# Appendix: Spin stiffness of bcc iron from spin-wave energies

## Data and unknowns

Spin-wave energies $E_i$ at wavenumbers $q_i$ are given for a single-domain crystal of bcc iron in a uniform field. The readings are made for this exercise and rounded to two decimals.

| $q_i$ (Å$^{-1}$) | $E_i$ (meV) |
|---|---|
| 0.04 | 1.27 |
| 0.06 | 1.78 |
| 0.08 | 2.61 |
| 0.10 | 3.58 |
| 0.12 | 4.85 |

Each energy has an assumed independent standard error $\sigma=$ 0.03 meV, rounding included. The errors of $q_i$ are set to zero at first. The field $h$, the spin-wave constant $D$ and the stiffness $\rho_s$ are unknown.

The magnetisation $M$ follows from the moment per atom and the cubic cell edge. The compiled spin moment is $m_a=$ 2.13 $\mu_B$ per atom (Ekholm 2018), taken here as the whole moment. The model has an assumed cell edge $a=$ 2.9 Å and an assumed factor $g=$ 2. With two atoms per cell,

$$M=\frac{2m_a}{a^3}.$$

Assumed standard errors are 0.02 $\mu_B$ for $m_a$ and 0.01 Å for $a$; $g$ is held fixed.

## Model

Let $\mathbf m(\mathbf x)$ be the magnetisation, a three-component vector, and $\mathbf h$ the conjugate field in tesla. The Ginzburg-Landau functional is

$$F=\int d^3x\left[\frac r2\mathbf m^2+\frac u4(\mathbf m^2)^2+\frac c2\sum_i(\partial_i\mathbf m)^2-\mathbf h\cdot\mathbf m\right],$$

with $r<0$ and $u,c>0$. Magnetic anisotropy, dipolar fields and damping are left out.

**Transverse susceptibility.** Without the field term, $F$ is invariant under rotations of $\mathbf m$. The equilibrium magnetisation is therefore parallel to $\mathbf h$, with a length $M(h)$. A small transverse field $\delta h_\perp$ turns both vectors by the angle $\delta h_\perp/h$, so $\delta M_\perp=M\,\delta h_\perp/h$ and

$$\chi_T=\frac Mh .$$

At the saddle point, $rM+uM^3=h$. The second derivative of the uniform energy density in a transverse direction is $r+uM^2=h/M$, which is $1/\chi_T$.

**Transverse correlations.** A transverse component $\varphi$ with wavevector $\mathbf q$ has the quadratic coefficient $h/M+cq^2$. For classical Gaussian fluctuations, equipartition gives

$$G_T(q)=\frac{k_BT}{h/M+cq^2}=\frac{k_BT\,M^2}{\rho_sq^2+Mh},\qquad \rho_s=cM^2,$$

where $G_T(q)$ is the Fourier transform of $\langle\varphi(\mathbf x)\varphi(0)\rangle$ for one transverse component. The transverse correlation length is $\xi_T=\sqrt{\rho_s/(Mh)}$. At $h\to0$ it diverges: this is the Goldstone mode.

**Helicity modulus.** At $h=0$, let the magnetisation turn uniformly in a plane by an angle $\theta$ over a length $L$, with amplitude $A$ and pitch $k=\theta/L$. The gradient term is $cA^2k^2/2$, so $r$ is replaced by $r+ck^2$. For $ck^2<|r|$, minimising over $A$ gives $A^2=(|r|-ck^2)/u$ and the energy density

$$f(k)=-\frac{(|r|-ck^2)^2}{4u}=f(0)+\frac12\frac{c|r|}{u}k^2-\frac{c^2k^4}{4u}.$$

The helicity modulus $\Upsilon$ is defined by the cost $\frac12\Upsilon(\theta/L)^2$ per volume at small $\theta/L$. Hence

$$\Upsilon=\frac{c|r|}{u}=cM_0^2,\qquad M_0^2=\frac{|r|}u,$$

with $M_0$ the magnetisation at zero field. In the field, $M^2=M_0^2+h/(uM)$. The premise $h/M\ll|r|$ is now made, so that $M$ may be put for $M_0$ and $\Upsilon=\rho_s$.

**Spin-wave energy.** The magnetisation precesses as $\hbar\,\partial_t\mathbf m=-g\mu_B\,\mathbf m\times\mathbf b$, with $\mathbf b=-\delta F/\delta\mathbf m$. The part of $\mathbf b$ parallel to $\mathbf m$ exerts no torque. For $\mathbf m=M\hat{\mathbf z}+\boldsymbol\varphi$ with small transverse $\boldsymbol\varphi$ of wavevector $\mathbf q$, the rest is $h\hat{\mathbf z}-cq^2\boldsymbol\varphi$, and

$$\hbar\,\partial_t\boldsymbol\varphi=g\mu_B(h+cMq^2)\,\hat{\mathbf z}\times\boldsymbol\varphi .$$

The quantum of this precession is

$$E(q)=\Delta+Dq^2,\qquad \Delta=g\mu_Bh,\qquad D=g\mu_BcM=\frac{g\mu_B\rho_s}{M}.$$

These relations invert to

$$h=\frac{\Delta}{g\mu_B},\qquad \rho_s=\frac{DM}{g\mu_B},\qquad c=\frac{D}{g\mu_BM},\qquad \xi_T=\sqrt{\frac D\Delta}.$$

The correlation length thus needs neither $M$ nor $g$.

## Inference

Put $x_i=q_i^2$, $N=5$, and let a bar denote the mean over the readings. Minimising $S=\sum_i(E_i-\Delta-Dx_i)^2/\sigma^2$ gives

$$D=\sum_iw_iE_i,\qquad w_i=\frac{x_i-\bar x}{S_{xx}},\qquad S_{xx}=\sum_i(x_i-\bar x)^2,\qquad \Delta=\bar E-D\bar x .$$

The readings yield $D=$ 280 meV Å$^2$ and $\Delta=$ 0.799 meV. The minimum is $S=$ 2.54, below its expectation $N-2=3$ for a correct straight-line model with independent errors of variance $\sigma^2$.

The plot below shows the five readings against $q^2$, together with the line $\Delta+Dq^2$ for the fitted $\Delta$ and $D$. The readings lie close to the line, whose slope is $D$ and which meets the energy axis at the gap $\Delta=$ 0.799 meV.

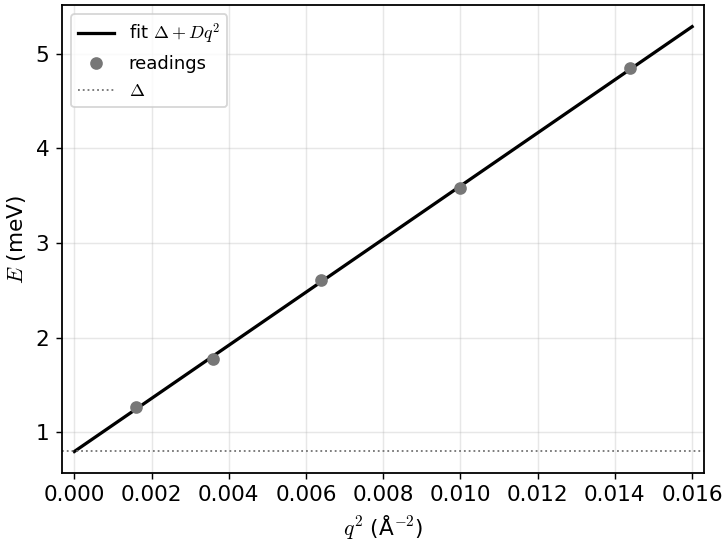

## Propagation of errors

Both estimates are linear in the energies: $D$ has the coefficients $w_i$ and $\Delta$ has $1/N-\bar xw_i$. Since $\sum_iw_i=0$ and $\sum_iw_i^2=1/S_{xx}$,

$$\sigma_D^2=\frac{\sigma^2}{S_{xx}},\qquad \sigma_\Delta^2=\sigma^2\left(\frac1N+\frac{\bar x^2}{S_{xx}}\right),\qquad \mathrm{Cov}(D,\Delta)=-\frac{\sigma^2\bar x}{S_{xx}} .$$

The correlation coefficient of $D$ and $\Delta$ is −0.844: a steeper line meets the energy axis lower.

To first order in the errors, with $D$, $m_a$ and $a$ independent, $\rho_s\propto Dm_aa^{-3}$ gives

$$\left(\frac{\sigma_\rho}{\rho_s}\right)^2=\left(\frac{\sigma_D}{D}\right)^2+\left(\frac{\sigma_m}{m_a}\right)^2+9\left(\frac{\sigma_a}{a}\right)^2 .$$

The square roots of the three terms are 1.05, 0.939 and 1.03 percent. The coefficient $c\propto Da^3/m_a$ has the same relative error as $\rho_s$.

For $\xi_T$ the covariance must be kept:

$$\left(\frac{\sigma_\xi}{\xi_T}\right)^2=\frac14\left[\left(\frac{\sigma_D}{D}\right)^2+\left(\frac{\sigma_\Delta}{\Delta}\right)^2-\frac{2\,\mathrm{Cov}(D,\Delta)}{D\Delta}\right].$$

This is 2.03 percent; without the covariance it would be 1.65 percent.

Two systematic errors act differently. An offset common to all energies shifts $\Delta$ by the same amount and leaves $D$ unchanged, because $\sum_iw_i=0$. If all recorded wavenumbers are too large by a factor $1+\epsilon$, the inferred $D$ and $\rho_s$ are multiplied by $(1+\epsilon)^{-2}$, while $\Delta$ is unchanged.

## Inferred parameters

| Quantity | Value | Standard error | Unit |
|---|---|---|---|
| $D$ | 280 | 2.9 | meV Å$^2$ |
| $\Delta$ | 0.799 | 0.025 | meV |
| $h$ | 6.91 | 0.22 | T |
| $\rho_s=\Upsilon$ | 24.5 | 0.43 | meV/Å |
| $c$ | 1.49 × 10⁻²³ | 2.6 × 10⁻²⁵ | J m/A$^2$ |
| $\xi_T$ | 18.7 | 0.38 | Å |

The magnetisation used is $M=$ 1.62 × 10⁶ A/m, and the stiffness equals 3.92 × 10⁻¹¹ J/m. At zero field, a twist $\theta=\pi$ over $L=$ 100 nm then costs $\frac12\rho_s(\pi/L)^2=$ 1.94 × 10⁴ J/m$^3$. These values belong to the model with the assumed parameters and the made-up readings.

The transverse data do not separate $r$ from $u$. Replacing $r$ by $r-\delta M^2$ and $u$ by $u+\delta$ preserves $r+uM^2=h/M$, and with it $M$, $h$ and every $E(q)$. The inverse longitudinal susceptibility $r+3uM^2$ changes by $2\delta M^2$, so a longitudinal measurement at the same field supplies the missing equation.